# Scaling dimensions of the overscreened SU($N$) impurity at large $N$

**The result.** An SU($N$) spin couples antiferromagnetically to $K=\gamma N$ equal channels, and $N\to\infty$ at fixed $\gamma>0$. The pseudofermion $f$ and the auxiliary boson $B$ then have the dimensions

$$2\Delta_f=\frac{1}{1+\gamma},\qquad 2\Delta_B=\frac{\gamma}{1+\gamma}.$$

Local spin correlations fall as $\tau^{-2/(1+\gamma)}$ at zero temperature. The local susceptibility grows as $T^{(1-\gamma)/(1+\gamma)}$ for $\gamma>1$ and as $\ln(1/T)$ at $\gamma=1$. It stays finite for $\gamma<1$. The comments below supply the steps.

**Conventions.** Units have $\hbar=k_B=1$, and $\beta=1/T$. Fourier transforms are $G(i\omega)=\int_0^\beta d\tau\,e^{i\omega\tau}G(\tau)$. The propagators are

$$G_f(\tau)=-\langle T f_\alpha(\tau)\bar f_\alpha(0)\rangle,\qquad D(\tau)=+\langle T B_i(\tau)\bar B_i(0)\rangle .$$

Spin indices $\alpha,\beta$ run to $N$ and the channel index $i$ runs to $K$.

## Comment 1. Where the boson comes from

The spin is $S_{\alpha\beta}=\bar f_\alpha f_\beta-\tfrac12\delta_{\alpha\beta}$ with the constraint $\sum_\alpha \bar f_\alpha f_\alpha=N/2$. With $\psi_{i\alpha}$ the conduction electron at the impurity site, the coupling is

$$H_K=\frac JN\sum_{i\alpha\beta}S_{\alpha\beta}\,\bar\psi_{i\beta}\psi_{i\alpha},\qquad J>0 .$$

The term with $\delta_{\alpha\beta}$ is a potential of strength $-J/(2N)$ for each conduction species. It changes the bath propagator at order $1/N$ and drops out of the limit.

In the path integral, moving $\psi_{i\alpha}$ to the left past two Grassmann variables costs no sign. Exchanging $f_\beta$ and $\bar\psi_{i\beta}$ costs one:

$$\bar f_\alpha f_\beta\bar\psi_{i\beta}\psi_{i\alpha}=-(\bar f_\alpha\psi_{i\alpha})(\bar\psi_{i\beta}f_\beta).$$

The interaction is therefore attractive in the hybridisation channel, and a convergent Gaussian integral over a complex field $B_i$ decouples it:

$$\frac{J}{N}\text{-term}\;\longrightarrow\;\int d\tau\sum_i\Big[\frac{|B_i|^2}{J}+\frac{1}{\sqrt N}\sum_\alpha\big(\bar f_\alpha\psi_{i\alpha}B_i+\bar B_i\bar\psi_{i\alpha}f_\alpha\big)\Big].$$

Completing the square in $B_i$ returns $-(J/N)(\bar f\psi_i)(\bar\psi_i f)$, which is the term we started from.

## Comment 2. Why the saddle point has non-crossing form

The bath is quadratic. Let $G_0$ be its local propagator, with the same sign convention as $G_f$. Integrating out $\psi$ adds to the action

$$\frac1N\int\! d\tau\, d\tau'\,G_0(\tau-\tau')\Big[\sum_\alpha\bar f_\alpha(\tau)f_\alpha(\tau')\Big]\Big[\sum_iB_i(\tau)\bar B_i(\tau')\Big].$$

Both brackets are sums over many components. Introduce bilocal fields for them,

$$\sum_\alpha\bar f_\alpha(\tau)f_\alpha(\tau')=N\,G_f(\tau',\tau),\qquad \sum_iB_i(\tau)\bar B_i(\tau')=K\,D(\tau,\tau'),$$

and enforce these definitions with multipliers $\Sigma_f(\tau,\tau')$ and $\Pi(\tau',\tau)$. The part of the action that contains $G_f$ and $D$ explicitly is

$$\int\! d\tau\, d\tau'\big[-N\Sigma_f(\tau,\tau')G_f(\tau',\tau)-K\,\Pi(\tau',\tau)D(\tau,\tau')+K\,G_0(\tau,\tau')G_f(\tau',\tau)D(\tau,\tau')\big].$$

The fields $f$ and $B$ now enter quadratically. Integrating them out leaves $N$ times a functional that depends on $N$ through $\gamma$ alone, so the limit $N\to\infty$ is a steepest-descent problem. The saddle is taken to be invariant under time translation, SU($N$) and SU($K$), with $\langle B_i\rangle=0$. Variation with respect to $G_f$ and $D$ gives

$$\Sigma_f(\tau)=\gamma\,G_0(\tau)D(\tau),\qquad \Pi(\tau)=G_0(-\tau)G_f(\tau),$$

and the Gaussian integrals give

$$G_f(i\omega)^{-1}=i\omega-\lambda-\Sigma_f(i\omega),\qquad D(i\nu)^{-1}=\frac1J+\Pi(i\nu).$$

Each self-energy is one product of full propagators without a vertex correction. This is the non-crossing form. The multiplier $\lambda$ fixes the mean occupation at $N/2$.

**Particle–hole symmetry.** For a symmetric bath $G_0$ is odd in $\tau$. If $G_f$ is odd, then $\Pi$ and $D$ are even, $\Sigma_f$ is odd, and $\lambda=0$ closes the loop consistently. Oddness also gives $\langle\bar f_\alpha f_\alpha\rangle=\tfrac12$, as the constraint demands.

## Comment 3. The ansatz and what it assumes

Take a flat density of states $\rho_0$ per spin and channel. At times long compared with the inverse bandwidth,

$$G_0(\tau)=-\rho_0\int_{-\infty}^{\infty}\! d\varepsilon\,\frac{e^{-\varepsilon\tau}}{1+e^{-\beta\varepsilon}}=-\rho_0\,\frac{\pi T}{\sin\pi T\tau},\qquad 0<\tau<\beta .$$

For the unknown functions write $a=2\Delta_f$, $b=2\Delta_B$ and try, for $0<\tau<\beta$,

$$G_f(\tau)=-A_f\Big(\frac{\pi T}{\sin\pi T\tau}\Big)^{a},\qquad D(\tau)=A_B\Big(\frac{\pi T}{\sin\pi T\tau}\Big)^{b},\qquad 0<a,b<1,$$

with $A_f,A_B>0$. For $T\to0$ these become the powers $\tau^{-a}$ and $\tau^{-b}$.

The premise is that these forms hold beyond a microscopic time $\tau_0$. Deviations from them are taken to change the self-energies at low Matsubara frequencies by their zero-temperature constants, and otherwise by terms that vanish faster than those kept below.

The self-energies follow by multiplication, with $G_0(-\tau)=-G_0(\tau)$:

$$\Sigma_f(\tau)=-\gamma\rho_0A_B\Big(\frac{\pi T}{\sin\pi T\tau}\Big)^{1+b},\qquad \Pi(\tau)=-\rho_0A_f\Big(\frac{\pi T}{\sin\pi T\tau}\Big)^{1+a}.$$

## Comment 4. The divergent constant in $\Pi$

With $x=\pi T\tau$, every transform reduces to

$$F_c(p)=\int_0^\pi dx\,\frac{e^{ipx}}{(\sin x)^c},$$

where $p$ is odd for fermions and even for bosons. For $1<c<2$ a cutoff $\epsilon=\pi T\tau_0$ at both ends produces the term $[1+(-1)^p]\,\epsilon^{1-c}/(c-1)$. From here on $F_c(p)$ denotes the finite part, with this term removed.

For odd $p$ the bracket vanishes and nothing has been removed. For even $p$ and $c=1+a$ the removed part of $\Pi(i\nu)$ is

$$-\rho_0A_f(\pi T)^a\,\frac{2(\pi T\tau_0)^{-a}}{a}=-\frac{2\rho_0A_f}{a}\,\tau_0^{-a}.$$

It depends neither on $T$ nor on $\nu$. Together with $1/J$ and the short-time part of $\Pi$ it forms the constant $1/J+\Pi(0)$ at $T=0$. The ansatz gives $D(i\nu=0)=A_B(\pi T)^{b-1}F_b(0)$, which diverges for $T\to0$ because $b<1$ and $F_b(0)>0$. The constant must therefore be zero, and the finite part remains:

$$D(i\nu)^{-1}=-\rho_0A_f(\pi T)^{a}F_{1+a}(p).$$

For the fermion, $\Sigma_f(i\omega)$ scales as $T^b$ at fixed $p$, while $i\omega$ scales as $T$. Since $b<1$, the term $i\omega$ drops out as $T\to0$, and $G_f\Sigma_f=-1$.

## Comment 5. The exponents must add to one

Inserting the transforms into the two Dyson equations gives

$$\gamma\rho_0A_fA_B\,(\pi T)^{a+b-1}F_a(p)F_{1+b}(p)=-1\quad(p\ \text{odd}),$$

$$\rho_0A_fA_B\,(\pi T)^{a+b-1}F_b(p)F_{1+a}(p)=-1\quad(p\ \text{even}).$$

The right-hand sides do not depend on $T$, so $a+b=1$. Then $1+b=2-a$ and $1+a=2-b$, and both equations contain a product of the type $F_c(p)F_{2-c}(p)$.

## Comment 6. One product serves all Matsubara frequencies

A solution must satisfy these equations for every $p$ of the given parity. To see that it does, put $\mu=1-c$ and integrate the identity

$$\frac{d}{dx}\big[(\sin x)^{\mu}e^{iqx}\big]=(\sin x)^{\mu-1}\Big[\frac{\mu+q}{2}e^{i(q+1)x}+\frac{\mu-q}{2}e^{i(q-1)x}\Big]$$

from $0$ to $\pi$ with $q=p+1$. The boundary term vanishes for $\mu>0$. For $-1<\mu<0$ it is a pure power $\epsilon^{\mu}$ up to vanishing terms, and the finite part omits it. Hence

$$F_c(p+2)=\frac{p+c}{p+2-c}\,F_c(p),\qquad F_{2-c}(p+2)=\frac{p+2-c}{p+c}\,F_{2-c}(p).$$

The two factors cancel in the product, so $F_c(p)F_{2-c}(p)$ depends on the parity of $p$ alone. It suffices to evaluate it at $p=0$ and $p=1$.

**Even $p$.** Euler's beta integral gives $F_c(0)=\sqrt\pi\,\Gamma(\tfrac{1-c}{2})/\Gamma(1-\tfrac c2)$ for $c<1$. For $1<c<2$ the finite part is

$$F_c(0)=2\int_0^{\pi/2}dx\,\frac{1-\cos x}{(\sin x)^c}+\frac{2}{1-c}.$$

This expression is analytic in $c$ apart from the pole at $c=1$ and agrees with the beta integral for $c<1$, so the same Gamma functions apply. With the reflection formula,

$$F_c(0)F_{2-c}(0)=\pi\,\frac{\Gamma(\frac{1-c}2)\Gamma(\frac{c-1}2)}{\Gamma(1-\frac c2)\Gamma(\frac c2)}=-\frac{2\pi}{1-c}\tan\frac{\pi c}{2}.$$

**Odd $p$.** The real part of $F_c(1)$ cancels between $x$ and $\pi-x$. What is left is $F_c(1)=i\int_0^\pi(\sin x)^{1-c}dx=i\sqrt\pi\,\Gamma(1-\tfrac c2)/\Gamma(\tfrac{3-c}2)$, which converges for $c<2$. Hence

$$F_c(1)F_{2-c}(1)=-\pi\,\frac{\Gamma(1-\frac c2)\Gamma(\frac c2)}{\Gamma(\frac{3-c}2)\Gamma(\frac{1+c}2)}=-\frac{2\pi}{1-c}\cot\frac{\pi c}{2}.$$

## Comment 7. The amplitudes fix the exponents

Power counting gave one relation, $a+b=1$. The second comes from the prefactors. Put $c=a$ in the odd product and use $\cot(\pi a/2)=\tan(\pi b/2)$. Put $c=b$ in the even product. The Dyson equations become

$$\frac{2\pi\gamma}{b}\,\rho_0A_fA_B\tan\frac{\pi b}{2}=1,\qquad \frac{2\pi}{a}\,\rho_0A_fA_B\tan\frac{\pi b}{2}=1 .$$

Dividing the first by the second yields $\gamma a=b$. With $a+b=1$,

$$\boxed{\,2\Delta_f=a=\frac1{1+\gamma},\qquad 2\Delta_B=b=\frac{\gamma}{1+\gamma}\,}$$

Both lie between 0 and 1 for every $\gamma>0$, as the ansatz required. The factor $\gamma$ enters because $K$ bosons dress each fermion while $N$ fermions dress each boson. The equations also fix the product of amplitudes,

$$\rho_0A_fA_B=\frac{1}{2\pi(1+\gamma)}\cot\frac{\pi\gamma}{2(1+\gamma)},$$

which is positive, in agreement with $A_f,A_B>0$.

## Comment 8. From the pseudofermion to the spin

For $\alpha\neq\beta$ define $C(\tau)=\langle S_{\alpha\beta}(\tau)S_{\beta\alpha}(0)\rangle$. At fixed bilocal fields the $f$ action is quadratic and diagonal in the spin index, so the average factorises. Fluctuations of the bilocal fields have variance of order $1/N$, because $N$ multiplies the action. In the limit, for $0<\tau<\beta$,

$$C(\tau)=-G_f(\tau)G_f(-\tau)=G_f(\tau)^2=A_f^2\Big(\frac{\pi T}{\sin\pi T\tau}\Big)^{2/(1+\gamma)} .$$

At $T=0$ this is $A_f^2\,\tau^{-2/(1+\gamma)}$. The spin operator thus has dimension $\Delta_S=2\Delta_f=1/(1+\gamma)$.

## Comment 9. Three cases for the susceptibility

The local susceptibility is $\chi_{\rm loc}=\int_0^\beta C(\tau)\,d\tau$. Put $s=2/(1+\gamma)$, so that $s-1=(1-\gamma)/(1+\gamma)$. The times within $\tau_0$ of either end contribute an amount that tends to a constant as $T\to0$.

- **$\gamma>1$, so $s<1$.** The integral of the scaling form converges at both ends, and
$$\chi_{\rm loc}\simeq A_f^2\,\frac{\sqrt\pi\,\Gamma(\frac{1-s}{2})}{\Gamma(1-\frac s2)}\,(\pi T)^{(1-\gamma)/(1+\gamma)} .$$
The exponent is negative, so this term diverges and outweighs the constant.
- **$\gamma=1$, so $s=1$.** With the cutoff $\tau_0$,
$$\int_{\tau_0}^{\beta-\tau_0}\frac{\pi T\,d\tau}{\sin\pi T\tau}=2\ln\cot\frac{\pi T\tau_0}{2}\;\to\;2\ln\frac{2}{\pi T\tau_0},$$
hence $\chi_{\rm loc}=2A_f^2\ln(1/T)+\text{const}$.
- **$\gamma<1$, so $1<s<2$.** The long-time tail gives $2A_f^2\tau_0^{1-s}/(s-1)$ plus a term proportional to $T^{(1-\gamma)/(1+\gamma)}$. The exponent is now positive, so that term vanishes as $T\to0$ and $\chi_{\rm loc}$ tends to a constant.

On a logarithmic temperature axis the curve for $\gamma=1$ is a straight line. Plotted is the long-time part $\chi_{\rm tail}=\int_{\tau_0}^{\beta-\tau_0}C(\tau)\,d\tau$ of the scaling form, divided by $A_f^2\tau_0^{1-s}$, against $T\tau_0$ for three fixed values of $\gamma$. On cooling, the curve for $\gamma=3/2$ rises ever more steeply, while the one for $\gamma=1/2$ levels off.

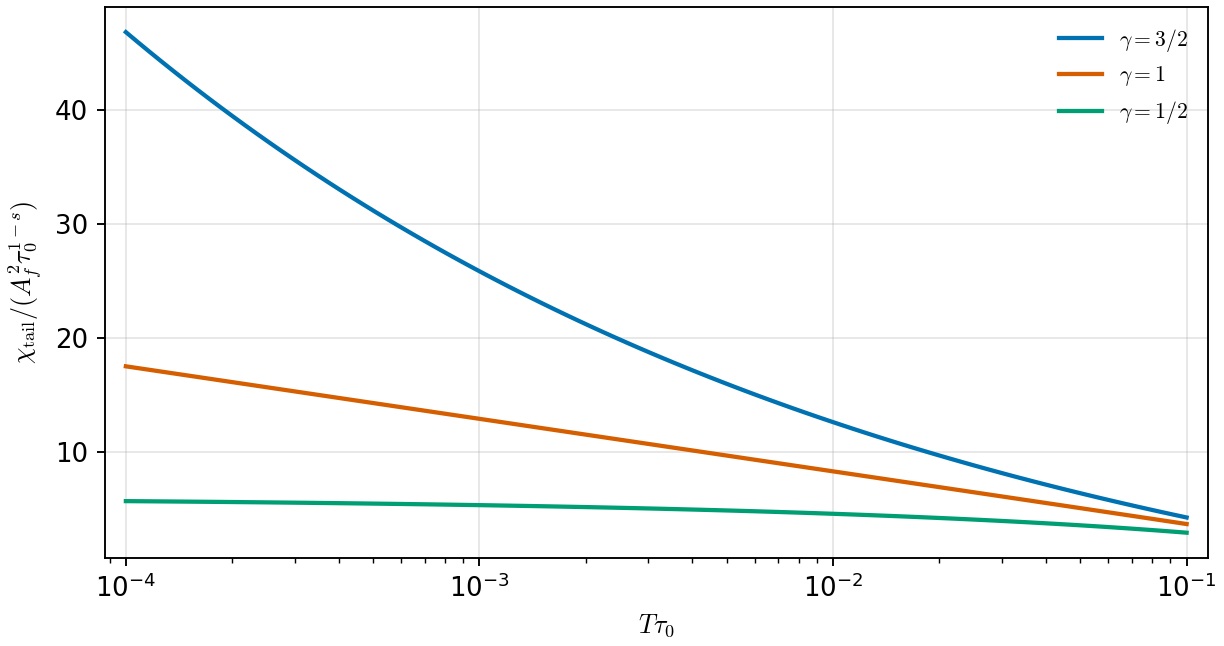

## Comment 10. Putting in $N=K=2$

Consider a model quantum dot that holds one electron, with spin $\tfrac12$, coupled antiferromagnetically and equally to two separate channels. Then $N=K=2$, the filling is $N/2=1$, and $\gamma=1$. The formulas give $2\Delta_f=2\Delta_B=\tfrac12$, $\Delta_S=\tfrac12$ and $\rho_0A_fA_B=1/(4\pi)=$ 0.0796.

These values come from the limit $N\to\infty$, so the use of the exponent at $N=2$ needs its own support. Take as premise the Affleck–Ludwig identification: at the overscreened fixed point the leading part of the impurity spin is the spin-1 primary field of the SU(2)$_K$ current algebra. The Knizhnik–Zamolodchikov formula gives a spin-$j$ primary the dimension $j(j+1)/(K+2)$. For $j=1$, $K=2$ this is $\tfrac12$, equal to the large-$N$ value. A primary boundary field of dimension $\tfrac12$ has the thermal correlator

$$C(\tau)=A_S\,\frac{\pi T}{\sin\pi T\tau}.$$

This is the form of Comment 8 at $\gamma=1$, with an amplitude $A_S$ that the large-$N$ limit does not supply. The illustration therefore uses $\chi_{\rm loc}/A_S$.

**Numbers.** Let the scaling form start at $\tau_0=1/T_K$ with an assumed Kondo temperature $T_K=$ 0.5 K, and let the contribution from shorter times be independent of temperature. The long-time part is

$$X(T)=\frac{\chi_{\rm tail}}{A_S}=2\ln\cot\frac{\pi T}{2T_K}.$$

| $T$ (K) | $X(T)$ |
|---|---|
| 0.05 | 3.69 |
| 0.02 | 5.53 |

Cooling from 0.05 K to 0.02 K raises $\chi_{\rm loc}/A_S$ by 1.85. The asymptotic law $2\ln(T_{\rm high}/T_{\rm low})$, which does not contain $T_K$, gives 1.83. The two agree within one per cent, so in this model dot the susceptibility follows the logarithm of the $\gamma=1$ case over this interval.